Speed dependence of the collisional width: response to mass, temperature, potential and pressure

Question

Li atoms (mass mₐ = 6.94 amu) absorb at λ = 670.8 nm in N₂ process gas (mₚ = 28.0 amu) at T = 300 K and P = 2000 Pa. How do the speed dependence of the width and the peak of the line respond when one condition changes?

Model

Take one isolated line in an ideal gas with Maxwell velocities. Collisions are binary and brief (impact limit), follow straight paths and leave the absorber velocity v unchanged. Line shift and natural width are set to zero. A perturber at distance R changes the transition frequency by C/R^p, with p ≥ 3.

Widths γ are half widths in angular frequency. Assume p = 6 and a mean width γ₀/2π = 100 MHz, which fixes |C|. All results belong to this model.

Notation: a = mₚ/mₐ, reduced mass μ, u = √(2k_BT/mₐ), uₚ = u/√a, x = v/u, k = 2π/λ, perturber density n.

Width at given speed

A passage at impact parameter b and relative speed vᵣ adds a phase η ∝ C/(vᵣb^(p−1)). Rescaling b gives σ = 2π∫(1 − cos η)b db ∝ vᵣ^(−2/(p−1)). The rate nvᵣσ therefore varies as vᵣ^q, with q = (p−3)/(p−1).

Put s = vᵣ/uₚ and z = v/uₚ. Integration over perturber directions gives s the density s[exp(−(s−z)²) − exp(−(s+z)²)]/(√π z). Termwise integration and Kummer's transformation give

⟨s^q⟩ = (2/√π) Γ((q+3)/2) M(−q/2, 3/2, −z²),

with M Kummer's function. Averaged over v as well, vᵣ is Maxwellian with most probable speed uₚ√(1+a), so M is replaced by (1+a)^(q/2). Hence

γ(v)/γ₀ = (1+a)^(−q/2) M(−q/2, 3/2, −ax²),  γ₀ ∝ n(T/μ)^(q/2).  (1)

Quadratic form

Fit γ₀ + γ₂ξ, with ξ = x² − 3/2, by Maxwell-weighted least squares. Since ⟨ξ⟩ = 0 and ⟨ξ²⟩ = 3/2, γ₂ = (2/3)⟨γξ⟩. Applying u²∂/∂(u²) to the Maxwell weight multiplies it by ξ. At fixed uₚ, γ₀ ∝ (u² + uₚ²)^(q/2), so ⟨γξ⟩ = (q/2)γ₀a/(1+a) and

r = γ₂/γ₀ = (q/3) a/(1+a) = (q/3) μ/mₐ.  (2)

Profile

With the quadratic form, the average of exp(−γt − ikv_z t) is a Gaussian integral:

Φ(t) = (1+γ₂t)^(−3/2) exp[−(γ₀ − 3γ₂/2)t − (kut)²/(4(1+γ₂t))].  (3)

The unit-area profile at detuning Δ is I(Δ) = (1/π) Re ∫₀^∞ Φ exp(iΔt) dt. For γ₂ > 0 define B = ku/(2γ₂) and the principal root A = √[B² + (γ₀ − 3γ₂/2 − iΔ)/γ₂]. Substituting ρ = √(1+γ₂t) and completing the squares in Aρ ± B/ρ gives two complex error functions:

I(Δ) = Re[E(A−B) − E(A+B)]/(√π ku),  E(Z) = exp(Z²) erfc Z.  (4)

Setting γ₂ = 0 in (3) gives the Voigt case Φ_V, I_V. Define the peak excess ε = I(0)/I_V(0) − 1 at equal γ₀ and ku. It depends on r and y = γ₀/(ku). From (3),

ln(Φ/Φ_V) = (3/2)[γ₂t − ln(1+γ₂t)] + (kut)²γ₂t/(4(1+γ₂t)).  (5)

Both terms are positive and grow with γ₂: speed dependence raises the peak. For y ≪ 1 the leading term is (ku)²γ₂t³/4. Averaging it with the weight exp(−(kut)²/4) gives

ε ≈ 2γ₂/(√π ku) ∝ P T^(−6/5) μ^(7/10) mₐ^(−1/2),  (6)

the proportionality holding for q = 3/5 and fixed C and λ. For y → ∞, ε → ⟨1/(1+rξ)⟩ − 1 = 3r²/2 + O(r³).

Predictions

Lighter perturber, H₂ (2.02 amu), same C. Fast perturbers dominate vᵣ, so γ₀ rises as μ^(−3/10) while r falls as μ. The fall wins: ε decreases.

Heavier absorber, with the mass of Cu (63.5 amu), same C and λ. Now r falls but y rises. By (6), d ln ε/d ln mₐ = (7/10)a/(1+a) − 1/2, which changes sign at a = 5/2. As a goes from 4.03 to 0.441, ε first rises, then falls; (6) predicts a net decrease.

Temperature doubled at fixed P. By (2), r stays fixed. The width γ₀ falls as T^(−7/10) and ku rises as √T, so ε decreases.

Steeper potential, assumed p = 12, same γ₀. Then q, r and ε increase. Conversely, p = 3 gives q = 0, a constant width and ε = 0.

Higher pressure. Here r stays fixed and y ∝ P. At first ε grows linearly, but its limit at large y is of second order in r. For small r, expect a maximum in between.

Calculation

The reference Doppler parameter is ku/2π = 1260 MHz. The ratio γ(0)/γ₀ comes from (1), r from (2) and ε from the time integral of (3). The last two columns give ε relative to the reference, calculated and as estimated by (6).

Case | γ(0)/γ₀ | r | y | ε (%) | calculated | estimated
Reference | 0.616 | 0.160 | 0.0791 | 1.30 | 1 | 1
H₂ perturber | 0.926 | 0.0451 | 0.116 | 0.499 | 0.384 | 0.412
Cu mass | 0.896 | 0.0612 | 0.164 | 0.901 | 0.694 | 0.794
T doubled | 0.616 | 0.160 | 0.0344 | 0.597 | 0.460 | 0.435
p = 12 | 0.516 | 0.219 | 0.0791 | 1.79 | 1.38 | 1.36
P × 10 | 0.616 | 0.160 | 0.791 | 5.52 | 4.25 | –
P × 100 | 0.616 | 0.160 | 7.91 | 3.40 | 2.61 | –

For the first four changes, (6) gives the right sign, and the factor to within a fifth. The pressure rows lie outside y ≪ 1 and confirm the maximum: ε rises, then falls toward its limit of 3.22 %. The masses and p set the curve γ/γ₀ against v/u; temperature and pressure leave it unchanged and act on ε through y.

The peak excess passes through a maximum where the collisional and Doppler widths are comparable, and at every y it is larger for larger r. The curves show ε from (3) against y at fixed r = 0.219 (p = 12), 0.160 (reference), 0.0612 (Cu mass) and 0.0451 (H₂ perturber), with the rows of the table as points. Temperature and pressure move a point along its curve, while a change of mass or of p takes it to another curve.

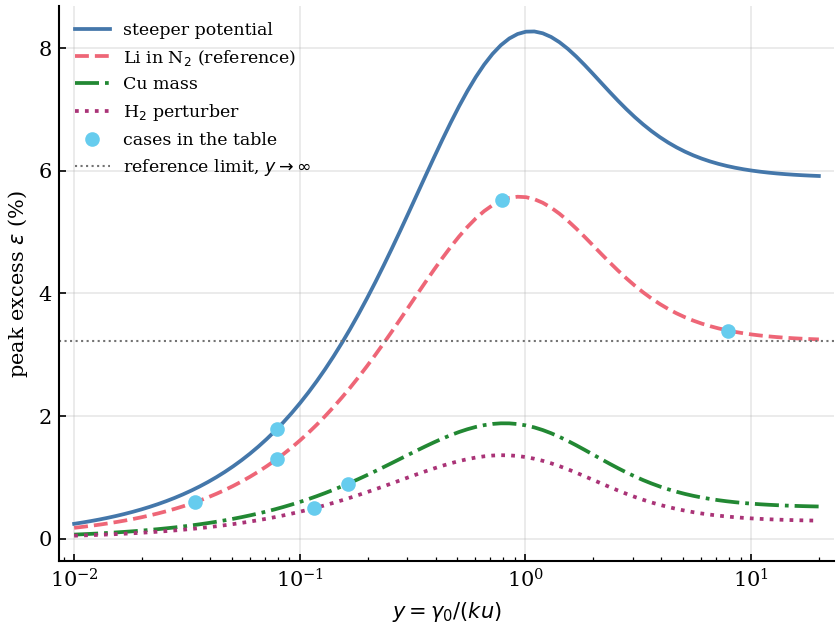

